## The straight-wall assumption in the bubble-point formula

Gas displaces a wetting liquid from a cylindrical through-pore of diameter $d$ when its pressure exceeds that of the liquid by

$$\Delta p_0=\frac{4\gamma\cos\theta}{d}. \tag{1}$$

Here $\gamma$ is the surface tension and $\theta$ is the receding contact angle, measured through the liquid, with $0\le\theta<\pi/2$. Among such pores the widest empties first.

We drop the assumption of a straight wall and keep the other premises. The pores are separate, rigid and axisymmetric, $\gamma$ and $\theta$ are uniform, gravity is omitted, liquid covers the downstream face, and the pressure rises quasi-statically.

### Where the assumption enters

Let gas advance along $+z$ in a pore of radius $r(z)$. Define the wall inclination by $\tan\varphi=dr/dz$, so that $\varphi>0$ where the pore widens ahead of the gas.

By the Young–Laplace law the meniscus is a spherical cap of radius $a=2\gamma/\Delta p$. If the contact line lies at polar angle $\psi$ from the cap's apex, then $r=a\sin\psi$. In $(r,z)$ components, the unit tangent of the meniscus pointing toward the apex is $(-\cos\psi,\sin\psi)$, and that of the wall pointing into the wetted part is $(\sin\varphi,\cos\varphi)$. They enclose the angle $\theta$, so $\cos\theta=\sin(\psi-\varphi)$ and $\psi=\pi/2-\theta+\varphi$. The equilibrium pressure difference is therefore

$$\Delta p=\frac{2\gamma\cos(\theta-\varphi)}{r}. \tag{2}$$

Equation (1) follows on setting $\varphi=0$ and $r=d/2$ all along the pore. For a curved wall, gas breaks through when the applied pressure difference exceeds $\Delta p_*$, the maximum of (2) along the path of the contact line.

### The first correction

Take a throat of narrowest diameter $d$ whose wall profile is a circular arc of radius $R$:

$$r=\frac d2+R(1-\cos\varphi),\qquad z=R\sin\varphi,\qquad |\varphi|\le\frac{\pi}{2}.$$

With $\varepsilon=d/(2R)$, which vanishes for a straight wall, equation (2) becomes

$$\frac{\Delta p}{\Delta p_0}=\frac{\varepsilon\cos(\theta-\varphi)}{\cos\theta\,(1+\varepsilon-\cos\varphi)}. \tag{3}$$

Upstream of the throat the cosine in (2) is smaller and the radius larger than at the throat, so the maximum lies at $\varphi\ge0$. For small $\varepsilon$ and $\varphi$ of order $\varepsilon$,

$$\frac{\Delta p}{\Delta p_0}=1+\varphi\tan\theta-\frac{\varphi^2}{2\varepsilon}+O(\varepsilon^2).$$

The tilt of the wall raises the pressure linearly in $\varphi$, while the widening lowers it quadratically. The maximum falls at $\varphi=\varepsilon\tan\theta$ to this order, and

$$\Delta p_*=\frac{4\gamma\cos\theta}{d}\left[1+\frac{d}{4R}\tan^2\theta+O(\varepsilon^2)\right]. \tag{4}$$

### Arbitrary wall curvature

The derivative of (3) with respect to $\varphi$ has the sign of $(1+\varepsilon)\sin(\theta-\varphi)-\sin\theta$, which decreases over $0\le\varphi\le\pi/2$. The maximum is thus at $\varphi_*=\theta-\beta$, where

$$\sin\beta=\frac{\sin\theta}{1+\varepsilon}.$$

At this point $1+\varepsilon-\cos\varphi_*=\cos\beta\,[(1+\varepsilon)\cos\beta-\cos\theta]$. Inserting this in (3) and rationalising the denominator gives

$$F\equiv\frac{\Delta p_*}{\Delta p_0}=\frac{1+\sqrt{1+\varepsilon(2+\varepsilon)/\cos^2\theta}}{2+\varepsilon}. \tag{5}$$

Its expansion,

$$F=1+\frac{\varepsilon}{2}\tan^2\theta-\frac{\varepsilon^2}{4}\tan^2\theta\,(2+\tan^2\theta)+O(\varepsilon^3),$$

reproduces (4). The second-order term is small against the first when $\varepsilon(2+\tan^2\theta)\ll2$. For $\theta=0$, equation (5) gives $F=1$ at every curvature.

Since the maximum lies at or beyond the throat, (5) also holds for a straight bore with an exit rounded to radius $R$. A sharp exit is the limit $\varepsilon\to\infty$, in which $F\to1/\cos\theta$. Such a bore empties at $\Delta p_0$, but gas escapes from its mouth at $4\gamma/d$.

### Size for a water-wetted nylon membrane

We represent the membrane by a model with assumed parameters: $\gamma=$ 0.07 N/m, $\theta=$ 40°, $d=$ 500 nm, and the three wall radii in the table. The results belong to this model. Equation (1) gives $\Delta p_0=$ 429 kPa.

| $R$ (nm) | $\varepsilon$ | First correction, eq. (4) (%) | $F-1$, eq. (5) (%) | $\Delta p_*$ (kPa) |
|---|---|---|---|---|
| 5000 | 0.05 | 1.76 | 1.65 | 436 |
| 1000 | 0.25 | 8.80 | 6.64 | 457 |
| 250 | 1.00 | 35.2 | 15.7 | 497 |

The first-order term overestimates the correction in all three rows, by less than a tenth in the first and by more than a factor of two in the last. The sharp-edge limit is an increase of 30.5%.

How strongly can the wall curve before the first correction fails? The figure shows $F-1$ against $\varepsilon$ at $\theta=$ 40° on logarithmic axes, from (4) and from (5), with the three rows of the table marked. The two curves nearly coincide at the first row, $\varepsilon=$ 0.05, but have clearly parted by the second, $\varepsilon=$ 0.25, and beyond it the first correction keeps growing in proportion to $\varepsilon$ while the full result levels off toward the sharp-edge limit $1/\cos\theta-1$.

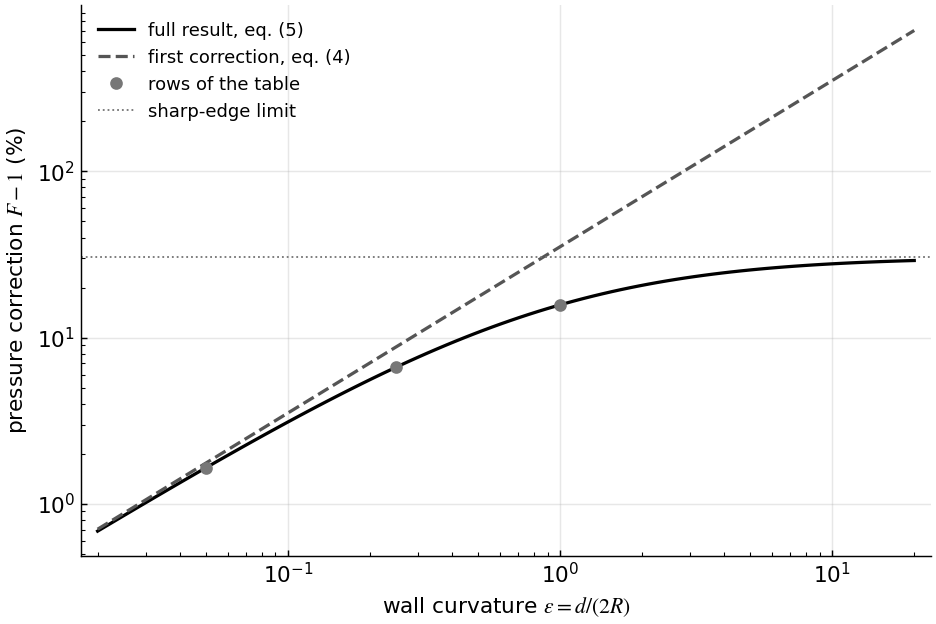

A breakthrough pressure interpreted with (1) yields the apparent diameter $d/F$. For the middle row this is 469 nm instead of 500 nm. With an assumed contact angle of 20°, the pressure correction for the same geometry falls from 6.6% to 1.3%.

Wall curvature can also change the order in which pores open. A pore with an assumed diameter of 450 nm and $R=$ 5000 nm opens at 484 kPa, before the wider pore of the last row.

### What the lowest bubbling pressure determines

For any smooth axisymmetric pore of narrowest diameter $d$, equation (2) equals $\Delta p_0$ at the throat. It cannot exceed $4\gamma/d$, because $\cos(\theta-\varphi)\le1$ and $r\ge d/2$. Hence $4\gamma\cos\theta/d\le\Delta p_*\le4\gamma/d$.

The membrane's bubble point $\Delta p_b$ is the smallest $\Delta p_*$ among its pores. Applying the lower bound to the pore that opens first, and the upper bound to the pore with the largest throat diameter $d_{\max}$, gives

$$\frac{4\gamma\cos\theta}{\Delta p_b}\le d_{\max}\le\frac{4\gamma}{\Delta p_b}.$$

Without the straight-wall assumption, the bubble-point formula is thus a lower bound on the largest throat. In the model, that throat can be up to 30.5% wider than the formula indicates.